# Comb threshold and bistability of a 22 GHz silica wedge disk

## Problem

A silica wedge disk on a silicon chip guides light around its rim. A continuous laser pumps one of its modes. The disk is treated as a model resonator with the data below.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| free spectral range | $f_R$ | 22 GHz | given |
| pump wavelength in vacuum | $\lambda$ | 1550 nm | given |
| loaded linewidth | $\kappa/2\pi$ | 1 MHz | assumed |
| coupling rate to the pump waveguide | $\kappa_{ex}$ | $\kappa/2$ | assumed |
| dispersion of the mode family | $D_2/2\pi$ | 10 kHz | assumed |
| refractive index | $n$ | 1.45 | assumed |
| Kerr index | $n_2$ | 2.5 × 10⁻²⁰ m²/W | assumed |
| effective mode area | $A$ | 60 μm² | assumed |

Here $\kappa$ is the decay rate of the stored energy. The mode frequencies are $\omega_\mu=\omega_0+D_1\mu+\tfrac12 D_2\mu^2$, with $D_1=2\pi f_R$ and $\mu=0$ for the pumped mode. The detuning is $\alpha=2(\omega_0-\omega_p)/\kappa$, where $\omega_0$ is the resonance without Kerr shift and $\omega_p$ is the laser frequency. Positive $\alpha$ means a laser below the resonance.

The model has one mode family, an instantaneous Kerr response and no heating. The index $n$ does not depend on frequency in the calculation of the Kerr shift.

1. Find the pump power that corresponds to one unit of the dimensionless drive $F^2$.
2. At $\alpha=$ 1, find the power at which a comb starts, the spacing of its first lines, and whether it starts continuously. How strong is each first sideband when the power is 2 % above threshold?
3. At $\alpha=$ 3, find the power range with three uniform states. Which of them are stable at 5 mW, and which comb mode grows fastest from the upper one?

## Solution

### 1. From the disk to the dimensionless equation

Let $|A_c|^2$ be the photon number in the disk, with the carrier $e^{-i\omega_p\tau}$ removed. The angle $\varphi$ rotates with the light at rate $D_1$. In this frame mode $\mu$ has the residual frequency $\omega_0-\omega_p+\tfrac12D_2\mu^2$, and $\mu^2$ acts as $-\partial_\varphi^2$. Hence

$$\frac{\partial A_c}{\partial\tau}=-\left[\frac{\kappa}{2}+i(\omega_0-\omega_p)\right]A_c+\frac{iD_2}{2}\frac{\partial^2A_c}{\partial\varphi^2}+ig|A_c|^2A_c+\sqrt{\frac{\kappa_{ex}P}{\hbar\omega_p}} .$$

The coefficient $g$ is the downward Kerr shift of the resonance per photon. A number $N$ of photons passes each cross-section $f_R$ times per second, so the intensity is $\hbar\omega_pNf_R/A$. The index rises by $n_2$ times this intensity. At a fixed number of wavelengths around the rim, the relative fall in frequency equals the relative rise in index. With $\omega_0$ replaced by $\omega_p$ in the prefactor,

$$g=\frac{\hbar\omega_p^2n_2f_R}{nA}.$$

Now set

$$t=\frac{\kappa\tau}{2},\qquad \psi=\sqrt{\frac{2g}{\kappa}}\,A_c,\qquad x=\varphi\sqrt{\frac{\kappa}{2D_2}} .$$

Division by $\kappa/2$ gives the Lugiato–Lefever equation

$$\frac{\partial\psi}{\partial t}=-(1+i\alpha)\psi+i|\psi|^2\psi+\frac i2\frac{\partial^2\psi}{\partial x^2}+F,$$

with

$$F^2=\frac{P}{P_1},\qquad P_1=\frac{\kappa^3\hbar\omega_p}{8g\kappa_{ex}},\qquad k^2=\frac{2D_2\mu^2}{\kappa},$$

where $k$ is the wavenumber in $x$ that belongs to mode $\mu$.

**Numbers.**

- Photon energy: $\hbar\omega_p=2\pi\hbar c/\lambda=$ 1.28 × 10⁻¹⁹ J.
- Decay rate: $\kappa=$ 6.28 × 10⁶ s⁻¹.
- Kerr shift per photon: $g=$ 9.85 × 10⁻⁴ s⁻¹.

For $\kappa_{ex}=\kappa/2$ the power unit becomes $P_1=\kappa^2\hbar\omega_p/(4g)$:

$P_1$ = (6.28 × 10⁶ s⁻¹)² × (1.28 × 10⁻¹⁹ J) / (4 × 9.85 × 10⁻⁴ s⁻¹) = **1.28 mW**.

### 2. Uniform states and their stability

For a uniform steady state $\psi_0$ with $\rho=|\psi_0|^2$, the equation reads $F=[1+i(\alpha-\rho)]\psi_0$. Its squared modulus is

$$F^2=\rho\,[1+(\alpha-\rho)^2].$$

The slope of this curve is

$$\frac{dF^2}{d\rho}=3\rho^2-4\alpha\rho+\alpha^2+1,$$

which vanishes at

$$\rho_\pm=\frac{2\alpha\pm\sqrt{\alpha^2-3}}{3}.$$

Two distinct positive turning points exist for $\alpha>\sqrt3$. Between them the slope is negative, and one drive then allows three uniform states.

To test stability, write $\psi=\psi_0(1+a+ib)$ with real $a$ and $b$. Separating real and imaginary parts gives

$$\dot a=-a+\alpha b-\tfrac12b''-\rho\,[\,b+2ab+(a^2+b^2)b\,],$$

$$\dot b=-b-\alpha a+\tfrac12a''+\rho\,[\,3a+3a^2+b^2+(a^2+b^2)a\,],$$

where dots are derivatives in $t$ and primes are derivatives in $x$.

For small $a,b\propto\cos kx$, let $q=\alpha+k^2/2$. The linear parts are $\dot a=-a+(q-\rho)b$ and $\dot b=-b+(3\rho-q)a$. The growth rates therefore satisfy $(\lambda+1)^2=(q-\rho)(3\rho-q)$, and the larger one is

$$\lambda=-1+\sqrt{\rho^2-\left(\alpha-2\rho+\frac{k^2}{2}\right)^2}.$$

Two consequences follow:

- **Uniform perturbations, $k=0$.** Here $\lambda>0$ holds exactly where $dF^2/d\rho<0$. The middle of three uniform states is unstable, while the outer two withstand uniform perturbations. This is the bistability.
- **Modulations, $k\neq0$.** The real part of $\lambda$ is at most $\rho-1$, so states with $\rho<1$ are stable. For $2\rho>\alpha$ the bound is reached at $k^2=2(2\rho-\alpha)$. For $\alpha<2$ the modulation instability thus begins at $\rho=1$, with $k^2=2(2-\alpha)$.

**Numbers at $\alpha=$ 1.** This detuning lies below $\sqrt3$, so $\rho$ rises steadily with power. At $\rho=1$ the drive is $F^2=1+(\alpha-1)^2$, which gives

$P_{th}=[1+(\alpha-1)^2]\,P_1=$ **1.28 mW**.

The critical mode number is

$\mu_c=\sqrt{(2-\alpha)\kappa/D_2}=$ 10.

It is an integer, so the critical wave fits around the disk. The first lines stand $\mu_cf_R=$ **220 GHz** from the pump.

### Does the comb start continuously?

Linear theory gives the onset but not the amplitude. Let $d=2-\alpha>0$ and $\theta=kx$ with $k^2=2d$. At $\rho=1$ the critical mode has $q=2$, and its linear equations are $\dot a=-a+b$ and $\dot b=-b+a$. The neutral mode has $a=b$. Close to threshold take $\rho-1$ of order $\varepsilon^2$ and

$$a=\varepsilon\cos\theta+\varepsilon^2(a_0+a_2\cos2\theta),\qquad b=\varepsilon\cos\theta+\varepsilon^2(b_0+b_2\cos2\theta).$$

At order $\varepsilon^2$ the quadratic terms are $-2\cos^2\theta$ in the first equation and $4\cos^2\theta$ in the second. The time derivative $\dot\varepsilon$ is of order $\varepsilon^3$, so time derivatives do not enter at this order. Each harmonic $j=0,2$ obeys

$$0=-a_j+(q_j-1)b_j-1,\qquad 0=-b_j+(3-q_j)a_j+2,$$

with $q_0=2-d$ and $q_2=2+3d$. Elimination gives

$$a_0=\frac{1-2d}{d^2},\quad b_0=\frac{1-d}{d^2},\quad a_2=\frac{1+6d}{9d^2},\quad b_2=\frac{1+3d}{9d^2}.$$

At order $\varepsilon^3$, add the two equations and keep the $\cos\theta$ part. The linear terms of any third-order correction cancel in the sum, and so do the cubic terms. What remains is $2\dot\varepsilon=2(\rho-1)\varepsilon+(4a_0+2a_2)\varepsilon^3$, or

$$\dot\varepsilon=(\rho-1)\,\varepsilon-C\varepsilon^3,\qquad C=\frac{30d-19}{9d^2}=\frac{41-30\alpha}{9(2-\alpha)^2}.$$

For $\alpha<41/30$, $C$ is positive and the growth saturates at $\varepsilon^2=(\rho-1)/C$. The comb rises continuously from zero: the onset is supercritical. For $41/30<\alpha<2$, $C$ is negative, the cubic term assists the growth, and the onset is subcritical.

**Numbers at $\alpha=$ 1.** Here $C=$ 1.22, so the comb starts continuously. The slope $dF^2/d\rho$ equals 1 at threshold, hence $\rho-1=P/P_{th}-1$ to first order. The term $\varepsilon(1+i)\cos\theta$ consists of two sidebands, each with relative power $\varepsilon^2/2$. At 2 % above threshold each first sideband inside the disk has, to first order in the excess,

$\dfrac{\varepsilon^2}{2}=\dfrac{P/P_{th}-1}{2C}=$ **0.818 %** of the pump-line power.

### 3. The bistable detuning

At $\alpha=$ 3 the turning points are $\rho_-=$ 1.18 and $\rho_+=$ 2.82. Inserting them into $P=P_1\,\rho\,[1+(\alpha-\rho)^2]$ gives the edges of the range:

- upper edge, from $\rho_-$: 6.54 mW;
- lower edge, from $\rho_+$: 3.74 mW.

Three uniform states exist between **3.74 mW and 6.54 mW**.

The curve rises, falls and rises again as $\rho$ grows, where it shows the pump power $P$ needed for a uniform state at fixed $\alpha=$ 3 and $P_1=$ 1.28 mW. Its two turning points set the edges of the range, and the line at 5 mW between them meets the curve three times, once on each branch.

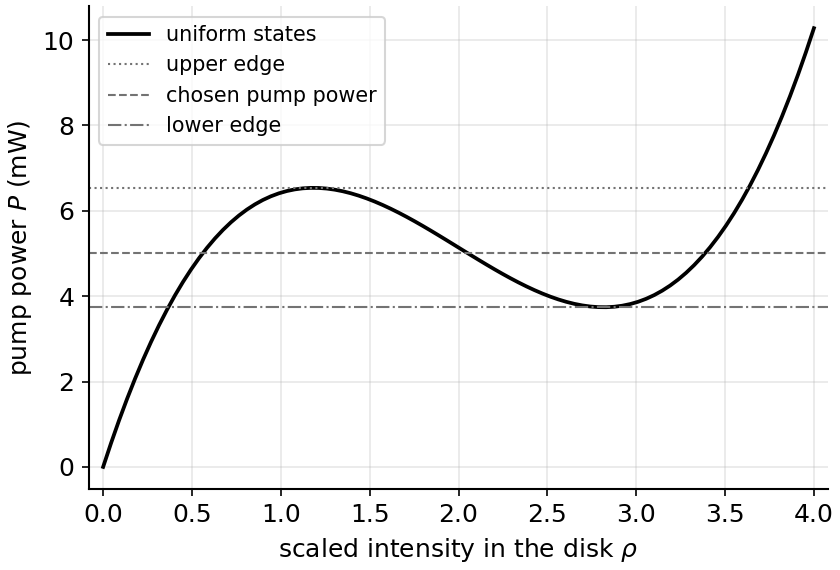

A power of 5 mW lies inside this range and corresponds to $F^2=P/P_1=$ 3.89. The cubic equation for $\rho$ then has three roots:

| State | $\rho$ | Stability |
|---|---|---|
| lower | 0.560 | stable, since $\rho<1$ |
| middle | 2.05 | unstable to uniform perturbations |
| upper | 3.39 | stable to uniform perturbations, unstable to modulation |

The **lower state alone is stable** against all the perturbations considered. On the upper state, the growth rate as a function of continuous $\mu$ peaks at

$\mu=\sqrt{(2\rho-\alpha)\kappa/D_2}=$ 19.4.

Among the integers, $\mu=\pm$19 grows fastest. Its lines lie 418 GHz from the pump. In laboratory time its amplitude grows at the rate

$\Gamma=\tfrac12\kappa\lambda=$ **7.48 × 10⁶ s⁻¹**,

so it gains a factor $e$ in $1/\Gamma=$ 134 ns.

## Result

For this model disk, the lower detuning gives a comb that starts continuously at 1.28 mW. At the higher detuning and 5 mW, the disk can rest in the stable lower state, while the upper uniform state breaks up into comb lines.